# Where does the latent heat go when a superconducting sphere is warmed in a magnetic field?

I am working through the calorimetry of a type-I superconductor in a fixed applied field. For a long rod parallel to the field I get a first-order transition with latent heat $-\mu_0 T H_c\,dH_c/dT$. For a sphere the intermediate state lies between the superconducting and the normal state, and I don't see what happens to that latent heat.

What is the heat capacity of an ellipsoid in the intermediate state? What does it do at the two ends of that state, and does the area under the extra heat capacity equal the rod's latent heat? A worked example for a small metal sphere near 4 K would help.

---

## Answer

The latent heat is replaced by an enlarged heat capacity between two continuous transitions. The extra **entropy** equals that of the rod's transition. The extra **heat** is smaller than the rod's latent heat by a magnetostatic term. With $N$ the demagnetizing factor, $H_0$ the applied field and primes denoting $d/dT$, the heat capacity per volume in the intermediate state is

$$C_I=C_n+\frac{\mu_0T}{N}\left[H_c'^2+(H_c-H_0)H_c''\right].$$

### Premises and conventions

I use SI units with $B=\mu_0(H+M)$. All thermodynamic densities are totals divided by the sample volume.

1. The sample is an ellipsoid with a principal axis along the uniform applied field $H_0$, which is the field in the absence of the sample. Its demagnetizing factor along that axis satisfies $0<N<1$, with $N=1/3$ for a sphere. For uniform mean magnetization $M$, the mean internal field is
$$H=H_0-NM. \tag{1}$$
2. The normal metal has $M=0$. A superconducting region has $B=0$, so the penetration depth is set to zero.
3. The energy of the walls between normal and superconducting domains is set to zero, and the domains are small compared with the sample.
4. The sample is in equilibrium, without hysteresis, and its volume and shape are fixed.
5. The critical field $H_c(T)$ is defined by the zero-field free energy densities,
$$f_n(T)-f_s(T)=\tfrac12\mu_0H_c^2(T), \tag{2}$$
and it falls with temperature, $H_c'<0$.

At fixed $H_0$ the appropriate potential is the magnetic Gibbs energy density $g(T,H_0)$. With the energy of the applied field in empty space subtracted, its differential is

$$dg=-s\,dT-\mu_0M\,dH_0. \tag{3}$$

The heat capacity at constant $H_0$ is therefore

$$C=T\left(\frac{\partial s}{\partial T}\right)_{H_0}=-T\left(\frac{\partial^2g}{\partial T^2}\right)_{H_0}.$$

In the normal state $M=0$, so (3) makes $g_n=f_n(T)$ independent of $H_0$. The same then holds for $s_n$ and $C_n$.

### Step 1: the internal field in the intermediate state is $H_c$

Let a fraction $x$ of the volume be normal, in layers parallel to the field. The superconducting layers carry no flux, so a mean flux density $B$ requires a flux density $B/x$ in the normal layers. The free energy density, including the field energy, is

$$f(x)=f_s+x\,\frac{\mu_0H_c^2}{2}+x\,\frac{(B/x)^2}{2\mu_0}
=f_s+\frac{\mu_0H_c^2}{2}x+\frac{B^2}{2\mu_0x}.$$

The first added term is the cost of making the fraction $x$ normal, from (2). The second is the field energy in that fraction. At fixed $B$ the minimum satisfies

$$\frac{\mu_0H_c^2}{2}-\frac{B^2}{2\mu_0x^2}=0
\quad\Longrightarrow\quad x=\frac{B}{\mu_0H_c}.$$

It is a minimum because the second derivative, $B^2/(\mu_0x^3)$, is positive. Inserting this $x$ makes the two added terms equal, each being $H_cB/2$, so

$$f=f_s+H_cB,\qquad H=\frac{\partial f}{\partial B}=H_c. \tag{4}$$

The normal layers carry the flux density $B/x=\mu_0H_c$. Changing the mean flux changes the normal fraction and leaves the internal field fixed.

### Step 2: magnetization and the limits of the state

Putting $H=H_c$ into (1) gives

$$M_I=-\frac{H_c-H_0}{N}. \tag{5}$$

The mean flux density is $B=\mu_0(H_c+M_I)$, so the normal fraction is

$$x=1-\frac{H_c-H_0}{NH_c}.$$

The condition $0<x<1$ gives the field range

$$(1-N)H_c<H_0<H_c. \tag{6}$$

Below this range the whole sample is superconducting, which is the Meissner state. There $B=0$ means $H=-M$, and (1) becomes $-M=H_0-NM$. Hence

$$M_M=-\frac{H_0}{1-N},\qquad H=\frac{H_0}{1-N}. \tag{7}$$

The internal field in (7) reaches $H_c$ at $H_0=(1-N)H_c$, which is the lower limit in (6). At that field (5) and (7) both give $M=-H_c$, so the magnetization is continuous. At the upper limit (5) gives $M=0$, which matches the normal state.

### Step 3: the Gibbs energy

I integrate (3) at fixed temperature, starting from the superconductor in zero field, where $g=f_s=g_n-\mu_0H_c^2/2$. In the Meissner state (7) gives

$$g_M=g_n-\frac{\mu_0H_c^2}{2}+\frac{\mu_0H_0^2}{2(1-N)}. \tag{8}$$

At the lower limit $H_0=(1-N)H_c$ this equals

$$g_n-\frac{\mu_0H_c^2}{2}+\frac{\mu_0(1-N)H_c^2}{2}=g_n-\frac{\mu_0NH_c^2}{2}.$$

From there I continue with the magnetization (5):

$$\begin{aligned}
g_I&=g_n-\frac{\mu_0NH_c^2}{2}+\frac{\mu_0}{N}\int_{(1-N)H_c}^{H_0}(H_c-h)\,dh\\
&=g_n-\frac{\mu_0NH_c^2}{2}+\frac{\mu_0}{2N}\left[N^2H_c^2-(H_c-H_0)^2\right].
\end{aligned}$$

The terms in $NH_c^2$ cancel, leaving

$$g_I=g_n-\frac{\mu_0(H_c-H_0)^2}{2N}. \tag{9}$$

The integration began on the superconducting side, yet (9) reaches $g_n$ at $H_0=H_c$. The magnetization curve is thus consistent with the definition (2).

Equation (9) also shows that the intermediate state lies below the normal state throughout (6). To compare it with the Meissner state, subtract (9) from (8) and collect powers of $H_0$:

$$g_M-g_I=\frac{\mu_0}{2N(1-N)}\left[H_0-(1-N)H_c\right]^2. \tag{10}$$

This is positive inside (6), so the intermediate state has a lower Gibbs energy than either homogeneous state.

### Step 4: entropy and heat capacity

Differentiate (9) with respect to $T$ at constant $H_0$. Only $g_n$ and $H_c$ depend on temperature, so

$$s_I=-\frac{\partial g_I}{\partial T}=s_n+\frac{\mu_0}{N}(H_c-H_0)H_c'. \tag{11}$$

Since $H_c'<0$, the entropy lies below the normal value. A second differentiation acts on both factors of the product:

$$\frac{\partial s_I}{\partial T}=\frac{ds_n}{dT}+\frac{\mu_0}{N}\left[H_c'^2+(H_c-H_0)H_c''\right].$$

Multiplying by $T$ gives the result:

$$\boxed{C_I=C_n+\frac{\mu_0T}{N}\left[H_c'^2+(H_c-H_0)H_c''\right]} \tag{12}$$

For the Meissner state, (8) gives in the same way

$$s_M=s_n+\mu_0H_cH_c',\qquad C_M=C_n+\mu_0T\left[H_c'^2+H_cH_c''\right]. \tag{13}$$

The field term in (8) does not depend on temperature. The Meissner entropy and heat capacity are therefore independent of both $H_0$ and $N$.

### Step 5: the two transitions

Take a fixed field with $0<H_0<(1-N)H_c(0)$ and warm the sample. Since $H_c$ falls with temperature, the intermediate state begins at $T_1$ and ends at $T_2>T_1$, where

$$(1-N)H_c(T_1)=H_0,\qquad H_c(T_2)=H_0. \tag{14}$$

**Upper transition.** At $T_2$ the difference $H_c-H_0$ vanishes. By (11) the entropy is continuous, so there is no latent heat. By (12) the heat capacity has the step

$$C_I-C_n=\frac{\mu_0T_2}{N}H_c'(T_2)^2. \tag{15}$$

It falls by this amount when the sample becomes normal.

**Lower transition.** At $T_1$ the difference $H_c-H_0$ equals $NH_c$. Equation (11) then gives $s_n+\mu_0H_cH_c'$, which is $s_M$, so the entropy is continuous here as well. In (12) the curvature term becomes $\mu_0TH_cH_c''$ and cancels against the same term in (13). What remains is

$$C_I-C_M=\mu_0T_1\,\frac{1-N}{N}\,H_c'(T_1)^2. \tag{16}$$

The heat capacity rises by this amount on warming into the intermediate state.

**A check from the magnetization.** Let a continuous transition follow the line $H^*(T)$, and let $\Delta$ denote the difference between the two phases. Continuity of $s$ and $M$ along the line gives

$$\Delta\frac{\partial s}{\partial T}+\frac{dH^*}{dT}\,\Delta\frac{\partial s}{\partial H_0}=0,\qquad
\Delta\frac{\partial M}{\partial T}+\frac{dH^*}{dT}\,\Delta\frac{\partial M}{\partial H_0}=0.$$

The Maxwell relation from (3) is $\partial s/\partial H_0=\mu_0\,\partial M/\partial T$. Eliminating the mixed derivatives gives the Ehrenfest relation

$$\Delta C=\mu_0T\left(\frac{dH^*}{dT}\right)^2\Delta\frac{\partial M}{\partial H_0}. \tag{17}$$

The slopes $\partial M/\partial H_0$ are $-1/(1-N)$ in the Meissner state, $1/N$ in the intermediate state and 0 in the normal state.

- At the upper line $H^*=H_c$, and the slope difference is $1/N$. This reproduces (15).
- At the lower line $H^*=(1-N)H_c$, and the slope difference is $1/N+1/(1-N)=1/[N(1-N)]$. The square of $dH^*/dT$ contributes $(1-N)^2$, which reproduces (16).

### Step 6: what became of the latent heat

A long rod parallel to the field is the limit $N\to0$. The range (6) then closes, and the rod passes directly from the Meissner to the normal state at $T_2$. By (13) its latent heat per volume is

$$L=T_2(s_n-s_M)=-\mu_0T_2H_0H_c'(T_2), \tag{18}$$

where $H_c(T_2)=H_0$ has been used.

For the ellipsoid, measure the extra entropy from the Meissner curve continued up to $T_2$. Equations (11) and (13) give

$$s_I-s_M=-\frac{\mu_0H_c'}{N}\left[H_0-(1-N)H_c\right]. \tag{19}$$

This is zero at $T_1$. At $T_2$ the bracket is $NH_0$, and the difference is $-\mu_0H_0H_c'(T_2)=L/T_2$. Therefore

$$\int_{T_1}^{T_2}\frac{C_I-C_M}{T}\,dT=\frac{L}{T_2}. \tag{20}$$

The entropy of the rod's transition is recovered in full, whatever the value of $N$.

The heat is a different integral. Write $C_I-C_M=T\,\partial(s_I-s_M)/\partial T$ and integrate by parts:

$$Q=\int_{T_1}^{T_2}(C_I-C_M)\,dT
=\left[T(s_I-s_M)\right]_{T_1}^{T_2}-\int_{T_1}^{T_2}(s_I-s_M)\,dT.$$

The first term is $L$. In the second, $s_I-s_M=\partial(g_M-g_I)/\partial T$, so its integral is the change of $g_M-g_I$ between the two temperatures. By (10) that difference is zero at $T_1$. At $T_2$, where $H_c=H_0$, it equals $\mu_0NH_0^2/[2(1-N)]$. The result is

$$Q=L-\frac{\mu_0NH_0^2}{2(1-N)}. \tag{21}$$

So the area under the extra heat capacity is smaller than the rod's latent heat. The ellipsoid takes up the same extra entropy, but continuously between $T_1$ and $T_2$, and below $T_2$ each unit of entropy costs less heat than at $T_2$. As $N\to0$ at fixed $H_0$, the subtracted term vanishes and $T_1$ approaches $T_2$. The extra heat capacity then becomes a narrow peak of area $L$.

### Worked example: a small metal sphere near 4 K

Consider a model type-I metal with the assumed parabolic critical field

$$H_c(T)=H_{c0}\left(1-\frac{T^2}{T_c^2}\right),\qquad H_c'=-\frac{2H_{c0}T}{T_c^2},\qquad H_c''=-\frac{2H_{c0}}{T_c^2}.$$

The assumed parameters are $T_c$ = 4.5 K and $\mu_0H_{c0}$ = 80 mT. The sphere has $N=1/3$ and a radius of 2 mm, and the applied field is $\mu_0H_0$ = 14 mT. The numbers below belong to this model.

**Transition temperatures.** Solving (14) for the parabola gives

$$T_1=T_c\sqrt{1-\frac{H_0}{(1-N)H_{c0}}},\qquad T_2=T_c\sqrt{1-\frac{H_0}{H_{c0}}}.$$

The values are $T_1$ = 3.865 K and $T_2$ = 4.087 K. The intermediate state thus spans 0.223 K and includes 4 K.

**Heat capacity.** Equations (12) and (13) give these differences from the normal state:

| Temperature | State | $C-C_n$ in mJ/(cm³ K) |
|---|---|---|
| $T_1$, from below | Meissner | 2.36 |
| $T_1$, from above | intermediate | 8.09 |
| 4 K | intermediate | 9.33 |
| $T_2$, from below | intermediate | 10.2 |
| $T_2$, from above | normal | 0 |

The step up at $T_1$ is 5.73 mJ/(cm³ K), in agreement with (16). The step down at $T_2$ is 10.2 mJ/(cm³ K), from (15). Multiplied by the volume of the sphere, the step at $T_2$ is 0.341 mJ/K.

**Heat balance.** A long rod of the same model metal in the same field has, by (18), a latent heat of 1.47 mJ/cm³. The magnetostatic term in (21) is 0.0390 mJ/cm³, which leaves $Q$ = 1.43 mJ/cm³ for the sphere. That is 97.3 percent of the rod's latent heat, taken up continuously between $T_1$ and $T_2$. For the whole sphere, **the extra heat is 0.0480 mJ**.

Temperature is varied in the plot of the entropy difference $s-s_n$, with $\mu_0H_0$ = 14 mT, $\mu_0H_{c0}$ = 80 mT and $T_c$ = 4.5 K held fixed. The sphere leaves the Meissner curve at $T_1$ and climbs without a jump to the normal value at $T_2$. The gap it has closed there is 0.360 mJ/(cm³ K), which the long rod must cross in a single jump at $T_2$.

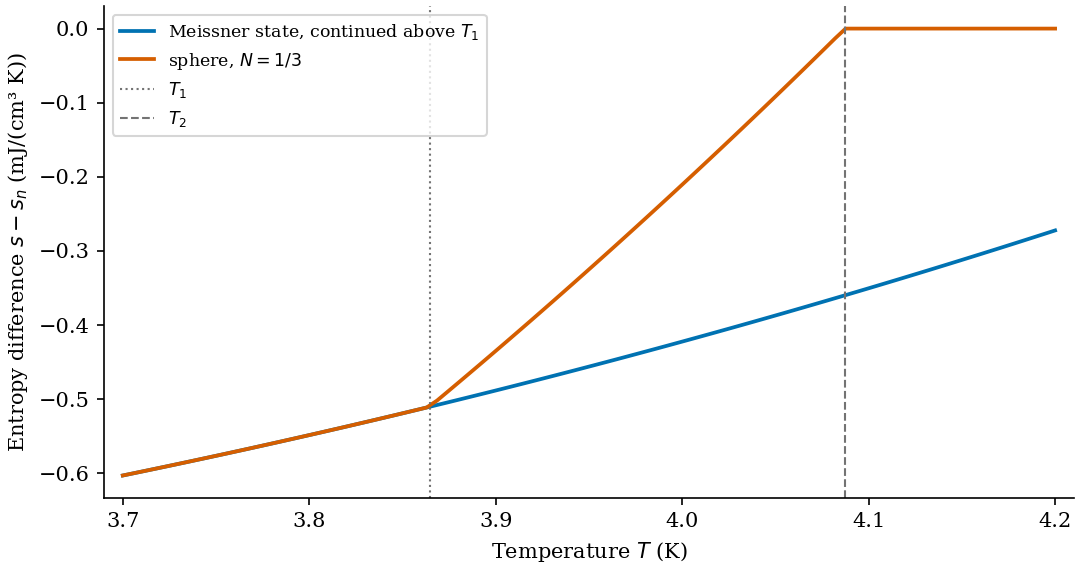

